Exact thin-plate deflection of a clamped circular (001) plate of cubic crystal

1. Premises and conventions

Plate: radius a, uniform thickness h, cubic crystal. Axes x = [100], y = [010], z = [001]; midplane z = 0, centre at the origin, r² = x² + y².
Load: uniform pressure p on the face z = −h/2, directed along +z. The midplane deflection w(x, y) is positive along +z.
Rim: rigidly clamped, so w = 0 and ∂w/∂n = 0 at r = a, with n the outward normal.
Subscripts on w and v denote partial derivatives: w_xx = ∂²w/∂x².

Thin-plate premises:
(i) Normals to the midplane stay straight and normal to it. The in-plane displacements are −z w_x and −z w_y.
(ii) σ_zz is set to zero in the elastic law.
(iii) Strains are linear in w, and the midplane is unstretched.
(iv) The plate has no initial stress.

Crystal stability supplies C11 > |C12|, C11 + 2C12 > 0 and C44 > 0. "Exact" below means exact under these premises.

2. Plane-stress stiffnesses

Cubic law in the chosen axes:

σ_xx = C11 ε_xx + C12 (ε_yy + ε_zz)
σ_yy = C11 ε_yy + C12 (ε_xx + ε_zz)
σ_zz = C11 ε_zz + C12 (ε_xx + ε_yy)
σ_xy = C44 γ_xy, with γ_xy = 2ε_xy.

Premise (ii) gives ε_zz = −(C12/C11)(ε_xx + ε_yy). Insert this into the first two lines:

σ_xx = Q11 ε_xx + Q12 ε_yy
σ_yy = Q12 ε_xx + Q11 ε_yy
σ_xy = Q66 γ_xy

Q11 = C11 − C12²/C11
Q12 = C12 − C12²/C11
Q66 = C44.

3. Bending energy

Premise (i) gives the strains

ε_xx = −z w_xx, ε_yy = −z w_yy, γ_xy = −2z w_xy.

The energy density is ½(σ_xx ε_xx + σ_yy ε_yy + σ_xy γ_xy). The term σ_zz ε_zz vanishes by (ii), and the transverse shear strains vanish by (i). Hence the density equals

½ z² [Q11 (w_xx² + w_yy²) + 2Q12 w_xx w_yy + 4Q66 w_xy²].

Integrate over the thickness, using ∫ z² dz = h³/12 between −h/2 and h/2. Define the bending rigidities

D11 = Q11 h³/12, D12 = Q12 h³/12, D66 = Q66 h³/12.

The energy of the plate is

U[w] = ½ ∬ [D11 (w_xx² + w_yy²) + 2D12 w_xx w_yy + 4D66 w_xy²] dx dy.

All area integrals run over the disc r < a. The potential energy including the load is

Π[w] = U[w] − p ∬ w dx dy.

The equilibrium deflection minimises Π among twice continuously differentiable functions that satisfy the clamped conditions.

4. Plate equation

Add to w a variation v with v = 0 and ∂v/∂n = 0 on the rim. Since U is quadratic,

Π[w + v] − Π[w] = B(w, v) − p ∬ v dx dy + U[v],

B(w, v) = ∬ [(D11 w_xx + D12 w_yy) v_xx + (D12 w_xx + D11 w_yy) v_yy + 4D66 w_xy v_xy] dx dy.

Since v = 0 along the rim, its tangential derivative vanishes there. Its normal derivative vanishes too, so v_x = v_y = 0 on the rim.

For a smooth function f, the divergence theorem gives

∬ f v_xx dx dy = ∬ f_xx v dx dy + ∮ (f v_x − f_x v) n_x ds = ∬ f_xx v dx dy.

The same holds for v_yy and v_xy, because each rim term contains v, v_x or v_y. For a smooth w, moving both derivatives off v therefore gives

B(w, v) = ∬ v Lw dx dy,

Lw = D11 (w_xxxx + w_yyyy) + 2(D12 + 2D66) w_xxyy.

The coefficient of w_xxyy collects D12 twice, from the two normal-curvature terms, and 4D66 once, from the twist term.

Thus

Π[w + v] − Π[w] = ∬ v (Lw − p) dx dy + U[v].   (A)

If Lw = p, the first term vanishes for every admissible v. It remains to find such a w and to show that U[v] is positive for v ≠ 0.

5. The solution

Try

w = w0 (1 − r²/a²)².

Rim conditions: w vanishes at r = a. Its gradient is

(w_x, w_y) = −(4w0/a²)(1 − r²/a²)(x, y),

which also vanishes at r = a. Both clamped conditions hold.

Plate equation: expand

w = w0 [1 − 2(x² + y²)/a² + (x⁴ + 2x²y² + y⁴)/a⁴].

Fourth derivatives remove the constant and the quadratic terms. The quartic terms give

w_xxxx = 24 w0/a⁴
w_yyyy = 24 w0/a⁴
w_xxyy = 8 w0/a⁴.

Therefore

Lw = (w0/a⁴)[48 D11 + 16(D12 + 2D66)]
 = 16 w0 (3D11 + D12 + 2D66)/a⁴.

This is constant over the disc. Setting it equal to p gives

w0 = p a⁴ / [16 (3D11 + D12 + 2D66)].   (B)

The anisotropic operator turns r⁴ into a constant, so a uniform load is balanced by an axisymmetric deflection.

6. Uniqueness

Write the normal-curvature part of the energy as a sum of squares:

D11 (v_xx² + v_yy²) + 2D12 v_xx v_yy
 = ½(D11 + D12)(v_xx + v_yy)² + ½(D11 − D12)(v_xx − v_yy)².

The coefficients are positive because

Q11 − Q12 = C11 − C12 > 0
Q11 + Q12 = (C11 − C12)(C11 + 2C12)/C11 > 0
Q66 = C44 > 0.

Hence U[v] ≥ 0. If U[v] = 0, then v_xx = v_yy = v_xy = 0 throughout the disc, and v is a linear function of x and y plus a constant. The rim condition v = 0 then forces v = 0 everywhere.

By (A), every other admissible deflection has a larger Π. The function in section 5 is the unique minimiser, and (B) is exact under the stated premises.

7. Form in the elastic constants

Insert the Q's into (B):

w0 = 3 p a⁴ / {4h³ [3C11 + C12 + 2C44 − 4C12²/C11]}.

Isotropic check: let D be the isotropic bending rigidity and ν Poisson's ratio. Then D11 = D, D12 = νD and D66 = (1 − ν)D/2. The bracket in (B) becomes

3D + νD + (1 − ν)D = 4D,

so w0 = p a⁴/(64D).

8. Directional rigidity and rim stress

Let θ be the angle from [100], and let n = (cos θ, sin θ). At r = a the second derivatives of the solution are

w_xx = κ cos²θ, w_yy = κ sin²θ, w_xy = κ sin θ cos θ, with κ = 8w0/a².

The normal stress across the rim is

σ_nn = σ_xx cos²θ + σ_yy sin²θ + 2σ_xy sin θ cos θ.

Substitute the plane-stress law and the strains of section 3:

σ_nn = −z κ Q(θ)

Q(θ) = Q11 (cos⁴θ + sin⁴θ) + 2(Q12 + 2Q66) sin²θ cos²θ
 = Q11 − ½(Q11 − Q12 − 2Q66) sin²2θ.

On the loaded face, z = −h/2, the rim stress is tensile:

σ_nn = 4h w0 Q(θ)/a².   (C)

Q(θ) is linear in sin²2θ, so its extremes lie at sin²2θ = 0 and 1, the ⟨100⟩ and ⟨110⟩ directions:

Q⟨100⟩ = Q11
Q⟨110⟩ = ½(Q11 + Q12 + 2Q66).

The deflection is axisymmetric, while the rim stress varies with θ unless Q11 = Q12 + 2Q66.

Define D(θ) = Q(θ)h³/12. The average of sin²2θ over a full turn is ½, so the average rigidity is

D_eff = (3D11 + D12 + 2D66)/4.

Equation (B) becomes w0 = p a⁴/(64 D_eff). The rigidity that sets the deflection is the angular average of D(θ).

9. Size of the dropped strain

Premise (iii) drops the term ½(dw/dr)² from the radial strain. For the solution,

dw/dr = −(4w0 r/a²)(1 − r²/a²).

The derivative of r(1 − r²/a²) vanishes at r = a/√3, where the slope has its greatest magnitude, 8w0/(3√3 a). The largest dropped term is therefore 32w0²/(27a²).

The radial curvature is (4w0/a²)(3r²/a² − 1), with greatest magnitude 8w0/a² at the rim. The circumferential curvature, (1/r)dw/dr, has greatest magnitude 4w0/a² at the centre. At the faces |z| = h/2, the largest bending strain is thus 4h w0/a². The ratio of the two maxima is

η = 8w0/(27h).

10. Numerical illustration: single-crystal diamond (001) window

Given: a = 500 µm, h = 20 µm, p = 100 kPa. The rim is clamped as in section 1.

Compiled values (Ioffe Institute, 300 K):
C11 = 1079 GPa, C12 = 124 GPa, C44 = 578 GPa.

Plane-stress stiffnesses:
Q11 = 1065 GPa
Q12 = 109.7 GPa
Q66 = 578.0 GPa.

Rigidities:
D11 = 7.10 × 10⁻⁴ N m
D12 = 7.32 × 10⁻⁵ N m
D66 = 3.85 × 10⁻⁴ N m
D_eff = 7.43 × 10⁻⁴ N m.

Centre deflection from (B):
w0 = 131 nm.

Replacing D_eff by D11 would raise the computed deflection by 4.72 %.

Tensile rim stress on the loaded face from (C):
along ⟨100⟩: 44.8 MPa
along ⟨110⟩: 49.0 MPa.

Compared with its average over a full turn, the rim stress on the loaded face is 4.5 % lower along ⟨100⟩ and higher by the same amount along ⟨110⟩. The plot shows (C) over a quarter turn from [100] to [010] for the diamond window, with a = 500 µm, h = 20 µm and p = 100 kPa held fixed.

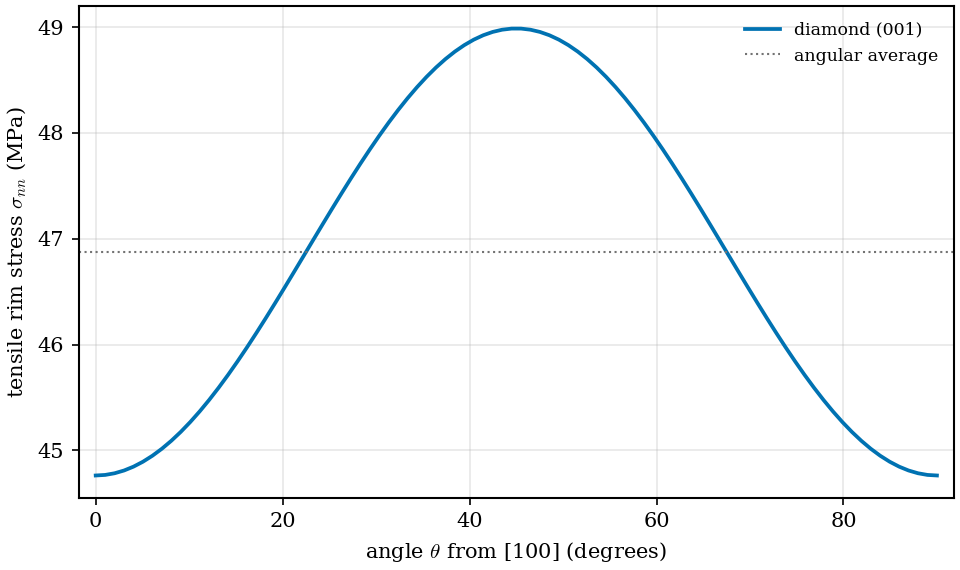

Here Q12 + 2Q66 > Q11, so the rim stress is greatest along ⟨110⟩. The strain ratio of section 9 is η = 0.00195.